\textbf{Student.} I have Eu$^{3+}$ ions emitting at 612 nm above silver, with four spacer thicknesses and four lifetimes. You want the quantum yield $q$ from that. But a lifetime counts all decays, dark ones included. How can it know which of them gave light?

\textbf{Lecturer.} One lifetime cannot, but four can, because the mirror changes the radiative rate and leaves the dark rate alone. That is our first premise. Here are the data, made for this exercise and rounded as measured data are:

\begin{center}
\begin{tabular}{lcccc}
spacer $d_i$ (nm) & 40 & 80 & 120 & 200 \\
lifetime $\tau_i$ (ms) & 1.85 & 1.51 & 1.36 & 1.65
\end{tabular}
\end{center}

Each lifetime has an independent standard error $\sigma_\tau=0.01$ ms. We seek $q$ and the lifetime $\tau_0$, both defined for the same host without a mirror.

\textbf{Student.} What else are you putting in?

\textbf{Lecturer.} The silver is replaced by a perfect mirror. The spacer, the thin emitting layer and the half-space above share an assumed refractive index $n=1.5$. All radiative decay goes through electric dipoles at the stated vacuum wavelength $\lambda$, and each ion radiates equally through three orthogonal, mutually incoherent dipoles. Put
\begin{equation}
k=\frac{2\pi n}{\lambda},\qquad x=2kd .
\end{equation}
The Purcell factor $F$ is the radiative rate with the mirror divided by that without it. It equals the ratio of the powers radiated by a classical dipole of fixed moment.

\textbf{Student.} Then show me the power.

\textbf{Lecturer.} Let $l=\cos\theta$, with $\theta$ measured from the mirror normal. Without a mirror, a dipole along the normal sends the fraction $\tfrac34(1-l^2)\,dl$ of its power into $dl$, for $-1<l<1$. The mirror adds an image dipole of the same direction, whose wave lags by the phase $xl$. All power now leaves upward, so
\begin{equation}
F_\perp=\frac34\int_0^1(1-l^2)\,|1+e^{ixl}|^2\,dl
=1-3\left(\frac{\cos x}{x^2}-\frac{\sin x}{x^3}\right).
\end{equation}
For a dipole parallel to the mirror, the azimuthal average of the pattern gives $\tfrac38(1+l^2)\,dl$, and the image is reversed:
\begin{equation}
F_\parallel=\frac38\int_0^1(1+l^2)\,|1-e^{ixl}|^2\,dl
=1-\frac32\left(\frac{\sin x}{x}+\frac{\cos x}{x^2}-\frac{\sin x}{x^3}\right).
\end{equation}
As $x\to0$ these tend to 2 and 0: the image doubles the first dipole's field and cancels the second's.

\textbf{Student.} You used far fields. A dipole this close to metal has near fields too.

\textbf{Lecturer.} Check it with the full plane-wave integral. Let $u$ be the in-plane wavenumber divided by $k$, take the time factor $e^{-i\omega t}$, and let $r_p$ be the ratio of reflected to incident magnetic amplitude. Then
\begin{equation}
F_\perp=1+\frac32\,\mathrm{Re}\int_0^\infty
\frac{u^3\,r_p\,e^{ix\sqrt{1-u^2}}}{\sqrt{1-u^2}}\,du,
\qquad \mathrm{Im}\sqrt{1-u^2}\ge0 .
\end{equation}
A perfect mirror has $r_p=1$. For $u>1$, the near-field part, the root is imaginary, the exponential is real and the integrand is purely imaginary, so it adds nothing. For $u<1$, the substitution $l=\sqrt{1-u^2}$ returns the earlier result.

\textbf{Student.} And if the metal absorbs?

\textbf{Lecturer.} Then $r_p$ is complex, and the part with $u>1$ contributes
\begin{equation}
\frac32\int_1^\infty\frac{u^3\,\mathrm{Im}\,r_p\;e^{-x\sqrt{u^2-1}}}{\sqrt{u^2-1}}\,du ,
\end{equation}
which is power delivered to the metal. Our premise sets it to zero, so the $q$ we find belongs to the perfect-mirror model.

\textbf{Student.} Fine. Which $F$ do my ions see?

\textbf{Lecturer.} The mean over three orthogonal dipoles, one normal and two parallel:
\begin{equation}
F=\frac{F_\perp+2F_\parallel}{3}
=1-\frac{\sin x}{x}-\frac{2\cos x}{x^2}+\frac{2\sin x}{x^3}.
\end{equation}
Your four spacers give $F_i=0.805$, $1.086$, $1.246$ and $0.967$. Without the mirror the radiative rate is $b=q/\tau_0$ and the dark rate is $a=(1-q)/\tau_0$. With it,
\begin{equation}
\Gamma_i=\frac1{\tau_i}=a+bF_i,
\qquad \tau=\frac{\tau_0}{1-q+qF}.
\end{equation}
So the rates lie on a straight line in $F$. Its slope is the light, its intercept the dark decay.

\textbf{Student.} Two points fix a line. Why bother with four?

\textbf{Lecturer.} Two points leave nothing over to test the line. With four, we minimise
\begin{equation}
\chi^2=\sum_i w_i(\Gamma_i-a-bF_i)^2,\qquad
w_i=\frac{\tau_i^4}{\sigma_\tau^2}.
\end{equation}
The weight is the inverse variance of $\Gamma_i$, since $|d\Gamma_i|=d\tau_i/\tau_i^2$ in magnitude. Let $S=\sum_i w_i$, let bars denote means with these weights, and let $D=\sum_i w_i(F_i-\bar F)^2$. Setting both derivatives of $\chi^2$ to zero gives
\begin{equation}
b=\frac1D\sum_i w_i(F_i-\bar F)\Gamma_i,\qquad a=\bar\Gamma-b\bar F .
\end{equation}
The data yield $a=186$ s$^{-1}$ and $b=439$ s$^{-1}$. Hence
\begin{equation}
q=\frac{b}{a+b}=0.702,\qquad
\tau_0=\frac1{a+b}=1.601\ \text{ms}.
\end{equation}

\textbf{Student.} Three decimals from lifetimes rounded to two? I don't believe the last one.

\textbf{Lecturer.} Then carry the errors through. Hold the weights fixed and work to first order. The variances of $\bar\Gamma$ and $b$ are $1/S$ and $1/D$. Their covariance is $\sum_i w_i(F_i-\bar F)/(SD)=0$, so they can be treated separately. Write $a+b=\bar\Gamma+b(1-\bar F)$ and differentiate:
\begin{equation}
dq=\tau_0\left\{[1-q(1-\bar F)]\,db-q\,d\bar\Gamma\right\},\qquad
d\tau_0=-\tau_0^2\left[d\bar\Gamma+(1-\bar F)\,db\right].
\end{equation}
Squaring and averaging,
\begin{align}
\sigma_q&=\tau_0\sqrt{\frac{[1-q(1-\bar F)]^2}{D}+\frac{q^2}{S}}=0.019,\\
\sigma_{\tau_0}&=\tau_0^2\sqrt{\frac1S+\frac{(1-\bar F)^2}{D}}=0.005\ \text{ms}.
\end{align}
Your doubt about the third decimal of $q$ is justified.

\textbf{Student.} So more spacers near one thickness would help?

\textbf{Lecturer.} They raise $S$, but $D$ measures the spread of $F$. If all $F_i$ were equal, $D$ would vanish and the slope would be undetermined.

\textbf{Student.} And does the line pass its test?

\textbf{Lecturer.} Four data minus two fitted parameters give an expected $\chi^2$ of 2 if the model and the errors are right. We get $1.6$, which is below that, so these data give no ground to reject the line.

The lifetime swings less about $\tau_0$ for the fitted $q=0.702$ than it would for $q=1$, though both curves cross $\tau_0$ at the same thicknesses, where $F=1$. Plotted is $\tau$ against the spacer thickness $d$, with $\lambda=612$ nm, $n=1.5$ and $\tau_0=1.601$ ms held fixed. Your four lifetimes, shown as points, follow the curve for the fitted $q$: the size of the swing is what tells light from dark decay.

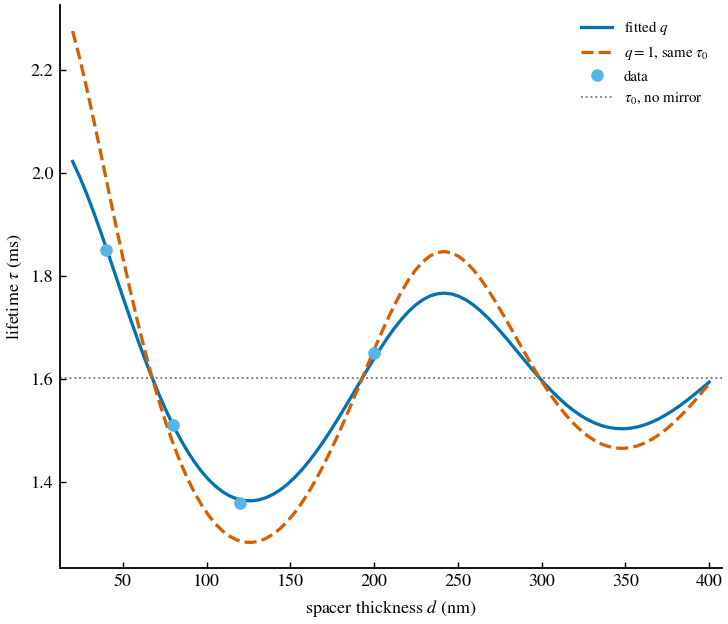

\textbf{Student.} Now I attack the spacers. Suppose every thickness is wrong by the same 2 nm.

\textbf{Lecturer.} That error shifts all $x_i$ together, so the lifetime errors do not cover it. Recompute the $F_i$ and refit. Adding the offset to each $d_i$ gives $q=0.718$, and subtracting it gives $q=0.684$. Quote this range beside $\sigma_q$. The index enters through the product $nd_i$, so a relative error in $n$ acts like the same relative error in every thickness.

\textbf{Student.} Last objection: a device emits above the mirror, and $q$ is the yield without one.

\textbf{Lecturer.} Divide the radiative rate by the total:
\begin{equation}
q_{\text{eff}}=\frac{bF}{a+bF}=\frac{qF}{1-q+qF},\qquad
\sigma_{\text{eff}}=\frac{F}{(1-q+qF)^2}\,\sigma_q .
\end{equation}
The second formula is the derivative with respect to $q$ at fixed $F$, times $\sigma_q$. At 120 nm this gives $q_{\text{eff}}=0.746$ with a standard error of $0.018$ from the lifetimes. It exceeds $q$ because $F>1$ there: the mirror speeds up the light, and the dark decay loses part of its share.